# Quadrupole strength needed to correct axial astigmatism

A beam with twofold astigmatism has two line foci at different heights instead of one point focus. A thin electrostatic quadrupole of field gradient $G$ and length $L$, placed at the final lens, separates the line foci of an otherwise stigmatic beam by

$$\Delta \simeq \frac{v^2 G L}{V},$$

where $v$ is the image distance and $V$ the accelerating voltage. The formula holds to first order in $G$ and for electrons slow compared with light. Run in reverse, it gives the strength that cancels an existing separation $\Delta$. Two quadrupoles turned by an angle $\pi/4$ against each other supply the correct direction as well. The derivation below also gives the relativistic form and the form for finite $\Delta$.

## Premises and conventions

1. The $z$ axis points down the column, and $z=0$ is the centre of the stigmator. The round final lens lies directly above it. Without astigmatism, the rays meet in a point at $z=v$.
2. The deflection is modelled as a tilt of the whole beam at $z=0$. The chief ray crosses this plane at the stigmator's centre. Transverse coordinates $x,y$ are measured from the chief ray, and primes denote $d/dz$.
3. Between the stigmator and the target there is no field, so rays are straight there. Forces between beam electrons are left out.
4. Transverse positions and slopes are small, and terms linear in them are kept.
5. An electron has charge $-e$, mass $m$ and kinetic energy $eV$. The potential $\phi$ of the stigmator is measured from that of the surrounding drift space and vanishes on the axis.
6. The astigmatism to be corrected acts as a linear change of slope at $z=0$. This change is the gradient of a quadratic function of $x$ and $y$.

## Step 1: the field of one quadrupole

Inside the stigmator take

$$\phi=-\frac{G}{2}\,(x^2-y^2).$$

Its second derivatives are $-G$ and $+G$, so Laplace's equation is satisfied. The field is

$$E_x=Gx,\qquad E_y=-Gy.$$

Thus $G=\partial E_x/\partial x$, with the unit V/m². For $G>0$ the force on an electron is $-eGx$ along $x$, towards the axis, and $+eGy$ along $y$, away from it. The quadrupole focuses in one plane and defocuses equally in the other.

At the ends the gradient falls off as some function $g(z)$. Laplace's equation then requires a further term:

$$\phi=-\frac{g}{2}(x^2-y^2)+\frac{g''}{24}(x^4-y^4)+\dots$$

The added term gives a transverse field of third order in $x,y$, which premise 4 drops. The ends therefore enter through the integral of $g$, and the effective length is defined by

$$GL=\int g(z)\,dz .$$

## Step 2: from force to ray curvature

Let $p$ be the momentum and $u$ the speed of the electron. To first order $p_x=p\,x'$ and $dt=dz/u$. The potential $\phi$ changes the kinetic energy by a term quadratic in $x,y$. Multiplied by the linear force, this change is of third order, so $p$ and $u$ are constants here. Newton's law $dp_x/dt=-eg\,x$ becomes

$$x''=-\frac{e\,g}{p\,u}\,x,\qquad y''=+\frac{e\,g}{p\,u}\,y .$$

The product $pu$ follows from relativistic mechanics. Let $\eta=eV/(mc^2)$, so that the Lorentz factor is $\gamma=1+\eta$. Then

$$pu=\gamma m u^2=mc^2\left(\gamma-\frac1\gamma\right)=mc^2\,\frac{\eta(2+\eta)}{1+\eta}.$$

Writing $pu/2=eV_r$ defines an effective voltage

$$V_r=V\,\frac{1+\eta/2}{1+\eta}.$$

For $\eta\to0$ it tends to $V$, in agreement with $pu/2=mu^2/2=eV$ for slow electrons. The ray equations are now

$$x''=-\frac{g}{2V_r}\,x,\qquad y''=+\frac{g}{2V_r}\,y .$$

## Step 3: the thin stigmator

Let $L$ tend to zero at fixed $GL$. A ray then keeps its position while its slope changes. Integrating the ray equations across the stigmator gives

$$\delta x'=-\kappa x,\qquad \delta y'=+\kappa y,\qquad \kappa=\frac{GL}{2V_r}.$$

The denominator comes from $pu/2=eV_r$. The quantity $\kappa$ is a lens power, with the unit 1/m.

The limit can be checked on a stigmator with uniform $G$. A ray that enters parallel to the axis at height $x_0$ leaves with slope $-k x_0\sin kL$, where $k^2=G/(2V_r)=\kappa/L$. As $L\to0$ at fixed $\kappa$,

$$k\sin kL=\sqrt{\kappa/L}\,\sin\sqrt{\kappa L}\;\to\;\kappa .$$

## Step 4: the two line foci

Without the stigmator, a ray at $(x_0,y_0)$ in the plane $z=0$ has slopes $-x_0/v$ and $-y_0/v$, because it must reach the point focus. With the stigmator,

$$x(z)=x_0\left[1-z\left(\frac1v+\kappa\right)\right],\qquad
y(z)=y_0\left[1-z\left(\frac1v-\kappa\right)\right].$$

All rays have $x=0$ at one height, and all have $y=0$ at another:

$$z_x=\frac{v}{1+\kappa v},\qquad z_y=\frac{v}{1-\kappa v}.$$

For $0<\kappa v<1$ both lie below the stigmator. At $z_x$ the beam still has an extent along $y$, since

$$y(z_x)=y_0\,\frac{2\kappa v}{1+\kappa v}.$$

The focus at $z_x$ is therefore a line along $y$. In the same way, the focus at $z_y$ is a line along $x$. Their separation is

$$\Delta=z_y-z_x=\frac{2\kappa v^2}{1-\kappa^2v^2}.$$

To first order in $\kappa$, and with $\kappa$ from Step 3,

$$\boxed{\;\Delta\simeq 2\kappa v^2=\frac{v^2GL}{V_r}\;}$$

For $\eta\to0$, $V_r$ becomes $V$ and the formula stated at the start follows. Each focus moves by $v^2GL/(2V_r)$, in opposite directions, and the separation is the sum of the two shifts.

### Correction for finite length

Let $G$ be uniform over $-L/2<z<L/2$, and work to first order in $G$. The undisturbed ray is $x_0(1-z/v)$. A slope change at height $z$ acts over the remaining distance $v-z$, so the landing point at $z=v$ moves by

$$\delta x=-\frac{G}{2V_r}\int_{-L/2}^{L/2}(v-z)\,x_0\left(1-\frac zv\right)dz
=-\kappa v x_0\left(1+\frac{L^2}{12v^2}\right).$$

Near the target the ray has slope $-x_0/v$. Its crossing with $x=0$ therefore moves by $\delta x\,v/x_0$, and the same bracket multiplies $\Delta$. There is no term linear in $L/v$, because $v$ is measured from the centre of the stigmator.

## Step 5: astigmatism in an arbitrary direction

Write $\mathbf r=(x,y)^T$. By premise 6, the disturbance changes the slopes by $-M\mathbf r$ with a symmetric matrix $M$. Every such matrix splits into a multiple of the unit matrix and a trace-free part $D$. The first part acts as a round lens. It is absorbed in the focus setting, so that $v$ is the image distance including it. The second part is the twofold astigmatism:

$$D=\begin{pmatrix} d_1&d_2\\ d_2&-d_1\end{pmatrix}
=q\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix},
\qquad q=\sqrt{d_1^2+d_2^2}.$$

The second form writes the pair $(d_1,d_2)$ in polar coordinates with polar angle $2\theta$. Multiplication shows that $D$ has eigenvalue $+q$ along $(\cos\theta,\sin\theta)$ and $-q$ at right angles to it. Hence $\theta$ is the direction of extra convergence.

In these two directions the beam behaves as in Step 4, with $q$ in place of $\kappa$. A given separation $\Delta$ therefore satisfies

$$\Delta=\frac{2qv^2}{1-q^2v^2}
\quad\Longleftrightarrow\quad
\Delta v^2q^2+2v^2q-\Delta=0 .$$

The positive root is

$$q=\frac{\Delta}{v^2\left(1+\sqrt{1+\Delta^2/v^2}\right)},$$

which reduces to $q\simeq\Delta/(2v^2)$ for $\Delta\ll v$.

The blur follows from the same matrix. In the plane $z=v$ a ray lands at $-vD\mathbf r$. Since $D^2=q^2\,\mathbf 1$, the length of $D\mathbf r$ is $q|\mathbf r|$. A beam with convergence half-angle $\alpha$ fills a disc of radius $\alpha v$ in the stigmator plane. Its image at $z=v$ is a disc of diameter

$$b=2\alpha q v^2\simeq\alpha\Delta .$$

## Step 6: two quadrupoles cancel it

Turn a second quadrupole by the angle $\pi/4$ about the axis. Its own coordinates are $\tilde x=(x+y)/\sqrt2$ and $\tilde y=(y-x)/\sqrt2$, so $\tilde x^2-\tilde y^2=2xy$. With gradients $G_1$ and $G_2$ over the same length $L$, the potentials add to

$$\phi=-\frac{G_1}{2}(x^2-y^2)-G_2\,xy .$$

The field components are $E_x=G_1x+G_2y$ and $E_y=G_2x-G_1y$. By Step 3, a field component $E$ changes the corresponding slope by $-EL/(2V_r)$. The joint slope change is $-S\mathbf r$ with

$$S=\frac{L}{2V_r}\begin{pmatrix}G_1&G_2\\G_2&-G_1\end{pmatrix}.$$

This matrix has the same form as $D$, with two free entries. Slope changes in one plane add, so the astigmatism vanishes when $S+D=0$:

$$G_1=-\frac{2V_rq}{L}\cos2\theta,\qquad
G_2=-\frac{2V_rq}{L}\sin2\theta .$$

A solution exists for every $q$ and $\theta$. Within the linear thin model, the pair cancels any twofold astigmatism whose gradients the supplies can deliver. The total strength does not depend on direction:

$$\boxed{\;G_{\rm tot}=\sqrt{G_1^2+G_2^2}=\frac{2V_rq}{L}\simeq\frac{V_r\,\Delta}{v^2L}\;}$$

One quadrupole of fixed direction is not enough. With $G_2=0$, the sum $S+D$ has eigenvalues $\pm\sqrt{(d_1+s_1)^2+d_2^2}$, where $s_1=G_1L/(2V_r)$. Their magnitude cannot fall below $|d_2|$, whatever the value of $G_1$.

To translate gradients into voltages, use polar coordinates with $x=\rho\cos\chi$ and $y=\rho\sin\chi$. At radius $\rho=R$ the electrodes must establish

$$\phi(R,\chi)=-\frac{R^2}{2}\left(G_1\cos2\chi+G_2\sin2\chi\right).$$

The amplitude of this potential is $V_s=G_{\rm tot}R^2/2$.

## Numerical illustration: the corner of a deflection field

A column works at 20 kV with a square deflection field of side 1 mm. The axes $x,y$ lie parallel to the sides of the field, and the field is centred on the column axis. The corner considered is at $X=Y=$ 0.500 mm. The remaining parameters are assumed and describe a model column:

| Assumed quantity | Value |
|---|---|
| image distance $v$ | 50 mm |
| effective stigmator length $L$ | 5 mm |
| radius $R$ at which the potential is set | 5 mm |
| line-focus separation $\Delta$ at the corner | 10 µm |
| convergence half-angle $\alpha$ | 0.005 rad |

The extra convergence is also assumed to lie along the diagonal through the corner. Because $X=Y$, this means $\theta=\pi/4$.

Step 4 is illustrated by the uncorrected beam at this corner, whose full widths along the diagonal through the corner and at right angles to it are plotted near $z=v$ for $v=$ 50 mm, $\Delta=$ 10 µm and $\alpha=$ 0.005 rad. Each width vanishes at its own height, where the other does not, so the beam has two line foci instead of a point focus. Between them, at $z=v$, the widths are equal and the beam is a disc of diameter $b=$ 50.0 nm.

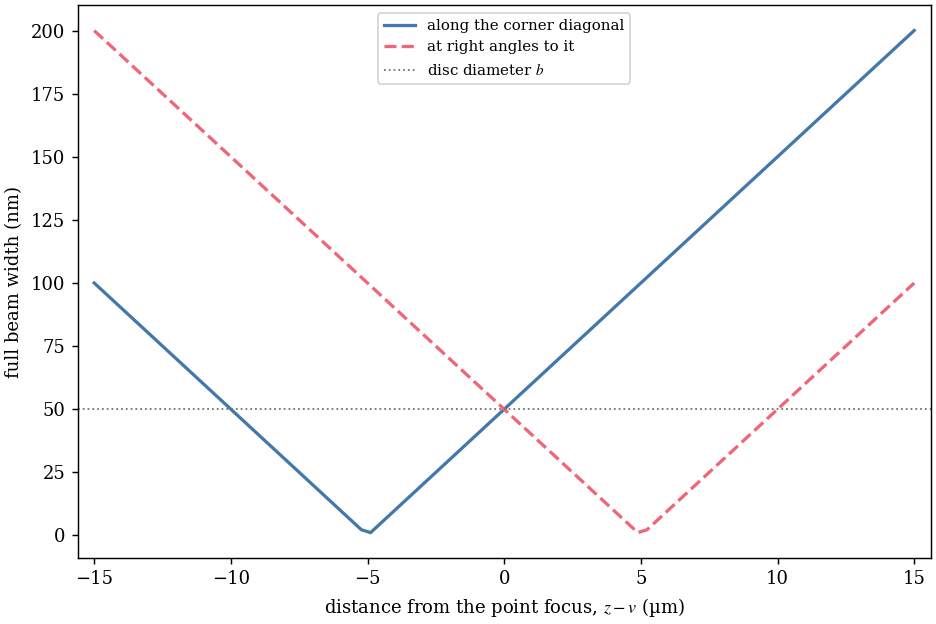

**Effective voltage.** The energy ratio is $\eta=$ 0.0391, which gives $V_r=$ 19.62 kV. Using $V$ instead of $V_r$ would overstate the required gradient by 1.9 percent.

**Astigmatic power.** The root in Step 5 gives $q=$ 0.00200 m⁻¹. Without correction, the disc in the plane $z=v$ has the diameter $b=$ 50.0 nm.

**Gradients.** With $\cos2\theta=0$ and $\sin2\theta=1$,

- $G_1=0$,
- $G_2=-2V_rq/L=$ −1.57 × 10⁴ V/m².

The quadrupole parallel to the field sides stays off, and the turned one does all the work. Here $|d_2|=q$, so the parallel quadrupole alone could not reduce the astigmatism at this corner.

**Voltage.** The amplitude at radius $R$ is $V_s=$ 0.196 V. The potential is $+V_s$ on the diagonal through the corner and $-V_s$ on the other diagonal. The positive side pulls electrons outwards along the direction in which they converged too strongly.

**Length.** For uniform $G$, the finite length raises the separation produced by the stigmator by the fraction $L^2/(12v^2)$, or 0.083 percent. In this model column, a turned quadrupole with a gradient of magnitude 1.57 × 10⁴ V/m² brings the two line foci at the corner together in the thin-element model.